# Drift velocity of a copper ion hopping in an electric field

## 1. Premises and conventions

I want the mean velocity of a copper ion that crosses the dielectric between two wires by thermally activated hops. I write $q$ for the positive elementary charge, $zq$ for the charge of the ion, $k$ for Boltzmann's constant and $T$ for the absolute temperature. The $x$ axis points across the gap and $E$ is the field component along it, so a positive ion in a positive field is pushed toward larger $x$. I work from six premises.

- **P1, sites.** The ion rests on sites $x_n=na$, with $n$ an integer, and moves by hops of length $a$ between neighbours. At zero field all sites have the same energy. The chain is unbounded until I add ends in section 8.
- **P2, barriers.** At zero field a saddle of height $E_a$ above the sites lies midway between each pair of neighbours.
- **P3, field.** The field is static and uniform and adds $-zqEx$ to the energy of the ion. I evaluate this term at the zero-field positions of the sites and saddles, and I allow the field no other effect on the energy landscape.
- **P4, rates.** A hop over a barrier $\Delta U$ occurs at the Arrhenius rate $\nu\exp(-\Delta U/kT)$, and I require $\Delta U\gg kT$ for each barrier. The attempt rate $\nu$ refers to one direction of hopping. It is the same for both directions and independent of $E$ and $T$.
- **P5, no memory.** A hop takes no time, and the ion returns to thermal equilibrium in its new site before it hops again. The probability of a hop per unit time is therefore independent of earlier hops.
- **P6, independent ions.** The ions do not block or repel one another, their charge does not alter $E$, and they are neither trapped nor neutralised on the way.

I use three abbreviations:

$$w=zqaE,\qquad u=\frac{w}{2kT},\qquad \Gamma_0=\nu\,e^{-E_a/kT}. \tag{1}$$

Here $w$ is the work that the field does on the ion during one forward hop, $u$ is half of that work in units of $kT$, and $\Gamma_0$ is the zero-field hop rate in one direction.

## 2. The two barriers and the two rates

I put the zero of energy at site $0$. By P1 and P3, site $n$ then has the energy

$$U_n=-zqE\,na=-nw.$$

By P2 the saddles on either side of it lie at $(n\pm\tfrac12)a$, so their energies are

$$U_{n\pm1/2}=E_a-\left(n\pm\tfrac12\right)w.$$

The barrier for a hop is the energy of the saddle minus the energy of the starting site. With the upper sign for a forward hop and the lower sign for a backward hop,

$$\Delta U_\pm=U_{n\pm1/2}-U_n=E_a\mp\frac{w}{2}. \tag{2}$$

The index $n$ has cancelled, so every site offers the same pair of barriers. The factor $\tfrac12$ appears because the ion has covered half a hop when it reaches the saddle. The condition in P4 now reads $E_a-|w|/2\gg kT$.

I insert (2) into the rate law and use the abbreviations (1):

$$\Gamma_\pm=\nu\exp\!\left(-\frac{E_a\mp w/2}{kT}\right)=\Gamma_0\,e^{\pm u}. \tag{3}$$

To check the signs I form the ratio of the rates:

$$\frac{\Gamma_+}{\Gamma_-}=e^{2u}=\exp\!\left(-\frac{U_{n+1}-U_n}{kT}\right). \tag{4}$$

For occupations proportional to the Boltzmann factor $e^{-U_n/kT}$, equation (4) makes the flow from $n$ to $n+1$ equal to the flow from $n+1$ to $n$. The rates (3) thus satisfy detailed balance.

## 3. From the rates to the motion

Let $P_n(t)$ be the probability that the ion is on site $n$ at time $t$, and let it start on site $0$. By P6 I can follow a single ion. By P5 the change of $P_n$ depends on the present probabilities and not on the path that led to them. Site $n$ gains probability through forward hops from $n-1$ and backward hops from $n+1$, and it loses probability through hops in either direction:

$$\frac{dP_n}{dt}=\Gamma_+P_{n-1}+\Gamma_-P_{n+1}-(\Gamma_++\Gamma_-)P_n. \tag{5}$$

I solve this master equation with the generating function

$$G(\lambda,t)=\sum_{n=-\infty}^{\infty}P_n(t)\,e^{\lambda n},$$

where $\lambda$ is real. First I need the sum to converge. The total hop rate $\Gamma_++\Gamma_-$ is the same on each site, so the number $M$ of hops up to time $t$ has a Poisson distribution. Since $|n|\le M$, the sum is bounded by the mean of $e^{|\lambda|M}$, which is finite for a Poisson distribution. I may therefore shift the summation index and differentiate term by term.

I multiply (5) by $e^{\lambda n}$ and sum over $n$. Shifting the index in the two gain terms gives

$$\sum_nP_{n-1}e^{\lambda n}=e^{\lambda}G,\qquad \sum_nP_{n+1}e^{\lambda n}=e^{-\lambda}G,$$

and the infinite set of equations collapses to one:

$$\frac{\partial G}{\partial t}=\left[\Gamma_+\left(e^{\lambda}-1\right)+\Gamma_-\left(e^{-\lambda}-1\right)\right]G.$$

The starting condition is $G(\lambda,0)=1$. The bracket does not depend on time because the field is static, so integration gives

$$\ln G=t\left[\Gamma_+\left(e^{\lambda}-1\right)+\Gamma_-\left(e^{-\lambda}-1\right)\right]. \tag{6}$$

At $\lambda=0$ this yields $G=1$, so the total probability is conserved. From the definition of $G$, the first derivative of $\ln G$ at $\lambda=0$ is the mean of $n$, and the second derivative is its variance. I carry out both derivatives on (6):

$$\langle n\rangle=(\Gamma_+-\Gamma_-)\,t,\qquad \langle n^2\rangle-\langle n\rangle^2=(\Gamma_++\Gamma_-)\,t. \tag{7}$$

## 4. The drift velocity

I define the drift velocity as $v=d\langle x\rangle/dt$ with $x=na$. The first of equations (7) gives $v=a(\Gamma_+-\Gamma_-)$, which is constant in time. With the rates (3),

$$v=a\Gamma_0\left(e^{u}-e^{-u}\right)=2a\Gamma_0\sinh u.$$

Restoring the original quantities, I obtain

$$\boxed{\,v=2a\nu\,\exp\!\left(-\frac{E_a}{kT}\right)\sinh\!\left(\frac{zqaE}{2kT}\right)} \tag{8}$$

This result holds under P1 to P6, including the condition $E_a-|zqaE|/2\gg kT$. The velocity vanishes at zero field and changes sign with $zE$, so a positive ion drifts along the field, toward the more negative wire.

I can reach (8) a second way, by counting hops. The ion hops at the total rate $\Gamma_++\Gamma_-=2\Gamma_0\cosh u$. A given hop goes forward with probability

$$p_+=\frac{\Gamma_+}{\Gamma_++\Gamma_-}=\frac{1}{1+e^{-2u}}$$

and backward with probability $1-p_+$. The mean displacement per hop is then $a(2p_+-1)=a\tanh u$. Multiplying it by the total rate returns $2a\Gamma_0\sinh u$. The field therefore acts in two ways: it biases each hop through $\tanh u$, and it makes hops more frequent through $\cosh u$.

The second of equations (7) describes the spreading about the mean position. I define the diffusion coefficient along the field by setting the variance of $x$ equal to $2Dt$, which gives

$$D=\frac{a^2}{2}(\Gamma_++\Gamma_-)=D_0\cosh u,\qquad D_0=a^2\Gamma_0. \tag{9}$$

Equations (8) and (9) carry over to a simple cubic lattice of sites with the field along a cube axis. The four sideways hops leave $x$ unchanged, so summing the probabilities over each plane of constant $x$ gives (5) again. The convention in P4 matters here: $\Gamma_0$ remains the rate toward one neighbour, and the total zero-field rate of leaving a site is $6\Gamma_0$.

## 5. Low field and high field

From here on I take $z>0$ and $E>0$. I define the crossover field

$$E_c=\frac{2kT}{zqa}, \tag{10}$$

so that $u=E/E_c$. The barrier height and the attempt rate do not enter $E_c$. They set the scale of the velocity, while $z$, $a$ and $T$ set the shape of its dependence on the field.

**Low field.** For $u\ll1$ I keep the first term of $\sinh u=u+u^3/6+\dots$ and find

$$v_{\mathrm{lin}}=2a\Gamma_0u=\mu_0E,\qquad \mu_0=\frac{zqa^2\Gamma_0}{kT}=\frac{zqD_0}{kT}. \tag{11}$$

The last equality is the Nernst–Einstein relation between the mobility $\mu_0$ and the zero-field diffusion coefficient, here obtained from the hop rates. The full velocity compares with the linear form as

$$\frac{v}{v_{\mathrm{lin}}}=\frac{\sinh u}{u}=1+\frac{u^2}{6}+\dots \tag{12}$$

All terms of this series are positive, so the ratio exceeds 1 and rises with $u$.

**High field.** For $u\gg1$ I drop the backward hops and keep

$$v_{\mathrm{exp}}=a\Gamma_+=a\nu\exp\!\left(-\frac{E_a-zqaE/2}{kT}\right). \tag{13}$$

The prefactor is now $a\nu$, because the factor 2 in (8) cancels the $\tfrac12$ in $\sinh u\approx e^u/2$. The full velocity compares with this form as

$$\frac{v}{v_{\mathrm{exp}}}=1-e^{-2u}, \tag{14}$$

a ratio that lies below 1 and rises toward 1 with $u$. The exponential form is still subject to P4, so its range is $kT\ll zqaE/2$ together with $E_a-zqaE/2\gg kT$.

**The crossover.** Equations (12) and (14) bracket the velocity: $v_{\mathrm{lin}}<v<v_{\mathrm{exp}}$ for each $u>0$. At $E=E_c$, where $zqaE=2kT$, the ratio (12) is 1.18 and the ratio (14) is 0.865. To give each limit a definite range I choose a tolerance of 5 %. Solving (12) numerically, I find that $v$ exceeds $v_{\mathrm{lin}}$ by less than this tolerance for $u$ below 0.544. Solving (14), I find that $v$ falls short of $v_{\mathrm{exp}}$ by less than this tolerance for $u$ above 1.50. Between these two values I use the full hyperbolic sine.

## 6. Sensitivity to field and temperature

I measure the response to the field by the logarithmic slope at fixed temperature. Since $u$ is proportional to $E$, equation (8) gives

$$m=\frac{\partial\ln v}{\partial\ln E}=u\,\frac{d\ln\sinh u}{du}=u\coth u. \tag{15}$$

This local exponent tends to 1 as $u\to0$, and $m/u$ tends to 1 at large $u$. No single power of $E$ therefore describes both limits.

For the response to temperature I set $\beta=1/kT$ and write (8) as

$$\ln v=\ln(2a\nu)-\beta E_a+\ln\sinh\frac{\beta w}{2}.$$

I take $a$ and $E_a$ to be independent of temperature and define the apparent activation energy as minus the slope against $\beta$ at fixed field:

$$E_{\mathrm{app}}=-\frac{\partial\ln v}{\partial\beta}=E_a-\frac{w}{2}\coth u=E_a-m\,kT. \tag{16}$$

The last step uses $w/2=u\,kT$. At low field $E_{\mathrm{app}}$ tends to $E_a-kT$, where the term $kT$ comes from the factor $1/T$ in the mobility (11). At high field it approaches $E_a-w/2$, the forward barrier of (2). An Arrhenius slope of the drift velocity thus lies below $E_a$ in both limits.

## 7. Varying the premises on the barrier

**Position of the saddle.** I relax P2 and put the saddle a fraction $f$ of the way from site $n$ to site $n+1$, with $0<f<1$. The steps that led to (2) now give a forward barrier $E_a-fw$ and a backward barrier $E_a+(1-f)w$. Their difference is still $w$, so detailed balance (4) is preserved. Section 3 applies unchanged to the new rates, and the velocity becomes

$$v_f=a\Gamma_0\left[e^{2fu}-e^{-2(1-f)u}\right]=2a\Gamma_0\,e^{(2f-1)u}\sinh u. \tag{17}$$

The extra factor tends to 1 as $u\to0$, so the low-field mobility is independent of $f$. At high field the exponent is $2fu$, which is the work done between site and saddle in units of $kT$. The pure hyperbolic sine of (8) belongs to $f=\tfrac12$.

**Displacement of sites and saddles.** I return to the symmetric barrier and relax the part of P3 that holds the positions fixed. For this I need a definite landscape, and I assume a sinusoid of height $E_a$ and period $a$. With the phase $\theta=2\pi x/a$, the energy in the field is

$$U(\theta)=\frac{E_a}{2}\left(1-\cos\theta-s\,\theta\right),\qquad s=\frac{w}{\pi E_a}.$$

The stationary points satisfy $\sin\theta=s$, so separate wells exist for $s<1$. One minimum lies at $\theta=\arcsin s$, where $\cos\theta=\sqrt{1-s^2}$. The neighbouring maxima lie at $\theta=\pm\pi-\arcsin s$, where $\cos\theta=-\sqrt{1-s^2}$. Subtracting the energy of the minimum from that of each maximum gives

$$\Delta U_\pm=E_a\left[\sqrt{1-s^2}+s\arcsin s\mp\frac{\pi s}{2}\right].$$

Because $\pi sE_a/2=w/2$, I can write this as

$$\Delta U_\pm=E_a\mp\frac{w}{2}+\delta,\qquad \delta=E_a\left[\sqrt{1-s^2}+s\arcsin s-1\right]. \tag{18}$$

The bracket in $\delta$ vanishes at $s=0$ and has the derivative $\arcsin s$. It is therefore positive for $s>0$ and starts as $s^2/2$, so that to leading order

$$\delta\approx\frac{w^2}{2\pi^2E_a}.$$

Both barriers exceed their values in (2) by the same amount. With $\nu$ held fixed as in P4, both rates, and with them the velocity (8), are multiplied by $e^{-\delta/kT}$. For the sinusoidal landscape, holding the positions fixed thus amounts to the condition $\delta\ll kT$.

## 8. The time to cross a gap

I now use the rates (3) on a finite chain of sites $0,1,\dots,N$, which spans a gap $L=Na$. The ion starts on site $0$, next to the positive wire, and cannot hop backward from there. Its passage ends when it first reaches site $N$. The clock starts with the ion already in the dielectric.

Let $\tau_n$ be the mean time needed to reach $n+1$ for the first time, starting from $n$. On site $0$ there is one possible hop, so $\tau_0=1/\Gamma_+$. On any later site the ion waits a mean time $1/(\Gamma_++\Gamma_-)$ and then hops. If the hop is backward, it needs a further mean time $\tau_{n-1}$ to return and, by P5, a further $\tau_n$ to advance. Hence

$$\tau_n=\frac{1}{\Gamma_++\Gamma_-}+\frac{\Gamma_-}{\Gamma_++\Gamma_-}\left(\tau_{n-1}+\tau_n\right).$$

Multiplying by the total rate and cancelling $\Gamma_-\tau_n$ leaves

$$\Gamma_+\tau_n=1+\Gamma_-\tau_{n-1}.$$

With $r=\Gamma_-/\Gamma_+=e^{-2u}$, the solution is

$$\tau_n=\frac{1-r^{\,n+1}}{\Gamma_+-\Gamma_-}.$$

It gives $1/\Gamma_+$ at $n=0$, and it satisfies the recurrence because $\Gamma_+r^{\,n+1}=\Gamma_-r^{\,n}$. The ion must pass each site in turn, so the mean crossing time is the sum of the $\tau_n$ from $n=0$ to $N-1$. The geometric series gives

$$t_L=\frac{1}{\Gamma_+-\Gamma_-}\left[N-\frac{r\,(1-r^N)}{1-r}\right].$$

I substitute $\Gamma_+-\Gamma_-=v/a$ and $r/(1-r)=1/(e^{2u}-1)$:

$$t_L=\frac{L}{v}\left[1-\frac{1-e^{-2Nu}}{N\left(e^{2u}-1\right)}\right]. \tag{19}$$

Since $e^{2u}-1>2u$, the fraction subtracted in the bracket is positive and smaller than $1/(2Nu)=kT/(zqEL)$. The crossing time therefore approaches $L/v$ when the work $zqEL$ across the whole gap is large compared with $kT$. Linearity of the velocity depends on the work $zqaE$ across one hop, so for large $N$ the crossing can be governed by drift while the velocity is still linear in the field. In the opposite limit $u\to0$, equation (19) tends to the diffusion time $N(N+1)/(2\Gamma_0)=L(L+a)/(2D_0)$.

## 9. Numerical illustration: Cu⁺ in porous SiCOH

I take Cu⁺, with $z$ = 1, in a field of 0.3 MV/cm at 105 °C, which is 378.15 K. I represent the porous SiCOH by a homogeneous model dielectric that obeys P1 to P6, with no separate description of the pores. Its assumed parameters are a hop length $a$ = 1 nm, a barrier $E_a$ = 1.1 eV and an attempt rate $\nu$ = 1 × 10¹³ s⁻¹. I also assume a gap of $N$ = 20 hops, so that $L$ = 20 nm and the voltage across it is $EL$ = 0.60 V. The results below belong to this model and are not measured properties of SiCOH.

**Energies.** The thermal energy is $kT$ = 32.6 meV and the work per hop is $w$ = 30 meV, which gives $u$ = 0.460. The forward barrier is 33.3 times $kT$, so the condition in P4 is met. The crossover field (10) is $E_c$ = 0.652 MV/cm, above the applied field.

**Rates.** The zero-field rate is $\Gamma_0$ = 0.0219 s⁻¹. By (3) the field raises the forward rate to 0.0347 s⁻¹ and lowers the backward rate to 0.0138 s⁻¹. A fraction $p_+$ = 0.715 of the hops goes forward.

**Velocity.** Equation (8) gives

$v$ = 0.0209 nm/s.

The zero-field diffusion coefficient is $D_0$ = 2.19 × 10⁻¹⁶ cm²/s, and the mobility (11) is $\mu_0$ = 6.71 × 10⁻¹⁵ cm²/(V s). The linear form then gives 0.0201 nm/s. The full velocity exceeds this by 3.6 %, inside the tolerance chosen in section 5. The exponential form (13) gives 0.0347 nm/s, too large by a factor of 1.66. With the assumed hop length, the operating point lies in the linear range.

The plot below shows the velocity (8) and its two limiting forms against the field on logarithmic axes, at 105 °C and with $z$, $a$, $E_a$ and $\nu$ held at the values above. The full curve lies between the two forms throughout and passes from $v_{\mathrm{lin}}$ to $v_{\mathrm{exp}}$ around $E_c$. Within the tolerance of 5 %, it follows the linear form below 0.354 MV/cm and the exponential form above 0.976 MV/cm.

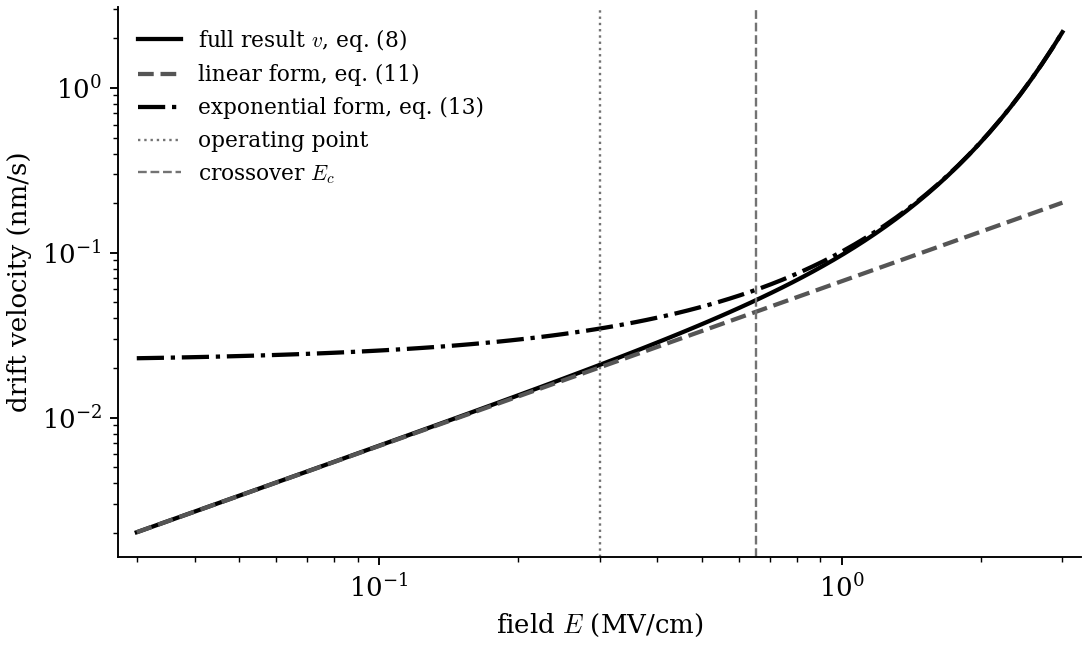

**Sensitivity.** The field exponent (15) is $m$ = 1.07, and the apparent activation energy (16) is 1.065 eV. For the sinusoidal landscape, (18) gives $\delta$ = 0.041 meV, which lowers the velocity by 0.13 %. Raising the assumed barrier by 0.1 eV divides the velocity by 21.5 and leaves $u$ and $E_c$ unchanged.

**Crossing.** The work across the gap is 18.4 times $kT$, and the drift estimate of the crossing time is $L/v$ = 959 s. The bracket in (19) shortens this by 3.3 %, below the bound $kT/(zqEL)$ = 5.4 %. In this model a Cu⁺ ion drifting at 0.0209 nm/s crosses the gap in a mean time of $t_L$ = 927 s.